SOLUTION KEY
Correlation of one transistor's threshold shifts at two stress times

QUESTION

A population of nominally identical transistors is stressed in a burn-in that ends at time t₁. The same transistors then enter a life test that ends at time t₂ > t₁. Stress creates permanent defects, and each defect adds a step to the threshold shift of its transistor.
(a) Split the final shift into two independent parts.
(b) Find the mean and variance of each part.
(c) Derive the correlation coefficient between the shifts at t₁ and t₂.
(d) State what the burn-in reading says about the final shift, and what screening on it does.
(e) Evaluate the results for a model transistor.

PREMISES AND CONVENTIONS

P1. Burn-in and life test use the same stress voltage and temperature. The clock t counts accumulated stress time from the start of burn-in, and no defect is created while the stress is off. If the life test lasts t_L, then t₂ = t₁ + t_L.

P2. Defects are permanent. The shift X(t) is the sum of the steps of all defects created up to t, and X(0) = 0.

P3. Defect creation is a Poisson process: the numbers created in disjoint time intervals are independent and Poisson distributed. The mean number created up to t is
   m(t) = (t/τ)ⁿ, with n > 0 and τ > 0.
All transistors share the same n and τ. Write m₁ = m(t₁) and m₂ = m(t₂).

P4. The steps η are independent of each other and of the creation times, and they all follow one distribution. Its mean is μ = E[η], and its second moment q = E[η²] is finite and positive.

Means E, variances Var and covariances Cov are taken over the whole population, before any transistor is rejected. With X₁ = X(t₁), X₂ = X(t₂) and standard deviations σ₁ and σ₂, the correlation coefficient is
   ρ = Cov(X₁, X₂) / (σ₁ σ₂).

(a) TWO INDEPENDENT PARTS

Let J be the number of defects created in burn-in, and K the number created between t₁ and t₂. By P3, J and K are independent Poisson numbers with means m₁ and m₂ − m₁.

Let Y be the sum of the K steps added in the life test. Since the burn-in defects are permanent, their steps are still present at t₂, so
   X₂ = X₁ + Y.   (1)

To show that X₁ and Y are independent, let φ(u) = E[exp(iuη)] be the characteristic function of one step. Given J = j and K = k, X₁ and Y are sums over separate sets of j and k independent steps. By P4 the counts do not alter the step distribution. Hence
   E[exp(iuX₁ + ivY) | j, k] = φ(u)ʲ φ(v)ᵏ.

Now average over j and k. The Poisson probabilities factorise, and |φ| ≤ 1 makes the double sum absolutely convergent, so it splits into a product. The first factor is
   Σⱼ exp(−m₁) m₁ʲ φ(u)ʲ / j! = exp(m₁[φ(u) − 1]),
by the exponential series. The second has the same form with mean m₂ − m₁. Therefore
   E[exp(iuX₁ + ivY)] = exp(m₁[φ(u) − 1]) · exp((m₂ − m₁)[φ(v) − 1]).   (2)

The joint characteristic function is a function of u times a function of v, each being the characteristic function of one part. By the uniqueness theorem for characteristic functions, X₁ and Y are independent.

(b) MEAN AND VARIANCE OF EACH PART

Take first the burn-in shift X₁. Given J = j, its mean is jμ. Its square contains j squared steps, each of mean q, and j(j − 1) ordered products of two different steps, each of mean μ². Thus
   E[X₁² | j] = jq + j(j − 1)μ².   (3)

The averages over the Poisson number J follow by cancelling factors in j!:
   E[J] = Σ_{j≥1} exp(−m₁) m₁ʲ/(j − 1)! = m₁,
   E[J(J − 1)] = Σ_{j≥2} exp(−m₁) m₁ʲ/(j − 2)! = m₁².

Inserting them gives
   E[X₁] = m₁μ,
   E[X₁²] = m₁q + m₁²μ²,
   Var(X₁) = E[X₁²] − E[X₁]² = m₁q.   (4)

The part Y is built in the same way with mean number m₂ − m₁, so
   E[Y] = (m₂ − m₁)μ,
   Var(Y) = (m₂ − m₁)q.   (5)

(c) CORRELATION COEFFICIENT

By (1) and the linearity of the covariance,
   Cov(X₁, X₂) = Cov(X₁, X₁) + Cov(X₁, Y).
The first term is Var(X₁). The second is zero because X₁ and Y are independent. Hence
   Cov(X₁, X₂) = m₁q.   (6)

The variances of independent parts add, so
   Var(X₂) = m₁q + (m₂ − m₁)q = m₂q.   (7)

Dividing (6) by the two standard deviations gives
   ρ = m₁q / √(m₁q · m₂q) = √(m₁/m₂).

The second moment q cancels. With m₁/m₂ = (t₁/t₂)ⁿ from P3, the result is

   ρ = (t₁/t₂)^(n/2), for 0 < t₁ < t₂.   (8)

In terms of the duration of the life test,
   ρ = (1 + t_L/t₁)^(−n/2).

The coefficient depends on the ratio of the two times and on n. It does not depend on τ, nor on the shape of the step distribution within P4. It tends to 1 when t₂ approaches t₁, and to 0 when t₂/t₁ grows without bound.

Equations (4) and (7) also give σ₁/σ₂ = √(m₁/m₂), so that
   ρ = σ₁/σ₂.   (9)

(d) PREDICTION AND SCREENING

Suppose that one transistor shows the shift x after burn-in. Since Y is independent of X₁, this reading leaves the distribution of Y unchanged. From (1) and (5),
   E[X₂ | X₁ = x] = x + (m₂ − m₁)μ,   (10)
   Var(X₂ | X₁ = x) = (m₂ − m₁)q = (1 − ρ²)σ₂².   (11)

The last equality uses σ₂² = m₂q and ρ² = m₁/m₂. Of the final variance, the fraction ρ² is therefore settled at the end of burn-in, and the fraction 1 − ρ² arises in the life test.

Subtract E[X₂] = m₂μ from (10). The expected final deviation from the population mean is x − m₁μ, the same in volts as the deviation after burn-in. Measured in standard deviations it shrinks, because (9) gives
   (x − m₁μ)/σ₂ = ρ (x − m₁μ)/σ₁.   (12)

Now let the screen accept a transistor if X₁ ≤ c, where the limit c is such that acceptance has non-zero probability. Acceptance depends on X₁ alone, so Y keeps its distribution and stays independent of X₁ among the accepted transistors. With V = Var(X₁ | accepted),
   E[X₂ | accepted] = E[X₁ | accepted] + (m₂ − m₁)μ,
   Var(X₂ | accepted) = V + (m₂ − m₁)q ≥ (1 − ρ²)σ₂².   (13)

Whatever the limit c, the screen cannot bring the final variance below (1 − ρ²)σ₂².

Result (8) refers to the population before rejection. Among the accepted transistors the covariance of the two shifts is V. For V > 0 their squared correlation coefficient is
   ρ_acc² = V / [V + (m₂ − m₁)q].   (14)
This expression rises with V and equals ρ² at V = m₁q. A screen that reduces the burn-in variance, V < m₁q, therefore also reduces the correlation coefficient.

(e) NUMERICAL ILLUSTRATION

The burn-in of a model transistor lasts t₁ = 10000 s, and the life test adds t_L = 990000 s. By P1 the second time is t₂ = 1.00 × 10⁶ s.

The model has an assumed time exponent n = 0.25, an assumed mean number of burn-in defects m₁ = 4 and exponentially distributed steps with an assumed mean μ = 3 mV. For this step distribution,
   q = ∫₀^∞ η² exp(−η/μ) dη/μ = 2μ².

Correlation. Equation (8) gives
   ρ = (t₁/t₂)^(n/2) = 0.562.

Spread. The mean number of defects at t₂ is
   m₂ = m₁(t₂/t₁)ⁿ = 12.6.
The standard deviations follow from (4) and (7):
   σ₁ = μ√(2m₁) = 8.49 mV,
   σ₂ = μ√(2m₂) = 15.1 mV.
Their ratio is 0.562, in agreement with (9).

Share of the variance. The burn-in settles the fraction ρ² = 0.316 of the final variance. The fraction that arises in the life test is 1 − ρ² = 0.684, which is the larger of the two.

One transistor. Let a transistor show x = 20 mV after burn-in. The population mean at that time is m₁μ = 12 mV, so the transistor lies 0.94 standard deviations above it. Equation (10) predicts the mean final shift
   x + (m₂ − m₁)μ = 45.9 mV,
and (11) gives the standard deviation about this prediction,
   μ√(2(m₂ − m₁)) = 12.5 mV.
By (12) the predicted shift lies 0.53 standard deviations above the final population mean.

Burn-in time for a required correlation. Solving (8) for the first time gives
   t₁ = t₂ ρ^(2/n).
For ρ = 0.9 with the same n, burn-in must take up the fraction 0.430 of the total stress time t₂.

Equation (8) is plotted against t₁/t₂ for the model's n = 0.25 and, for comparison, for n = 0.5 and n = 1. The correlation coefficient rises towards 1 as the burn-in takes up more of the stress time. At any fixed ratio t₁/t₂ < 1 it is lower for larger n, so a required ρ < 1 then calls for a larger burn-in fraction.

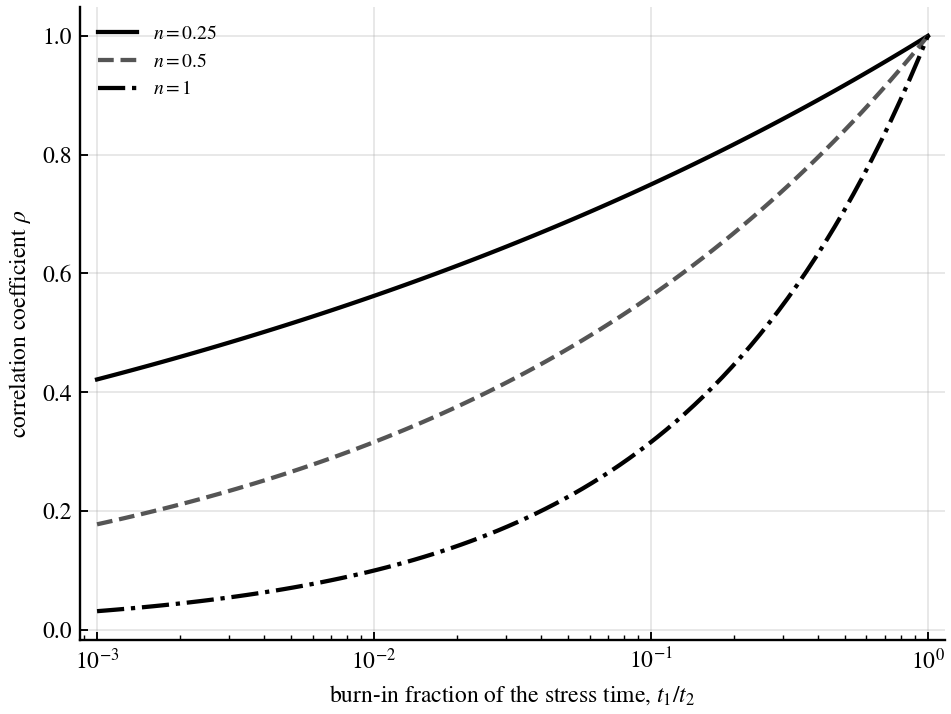

These numbers belong to the model with the assumed n, m₁ and μ. Under premises P1 to P4 the correlation coefficient is

   ρ = (t₁/t₂)^(n/2).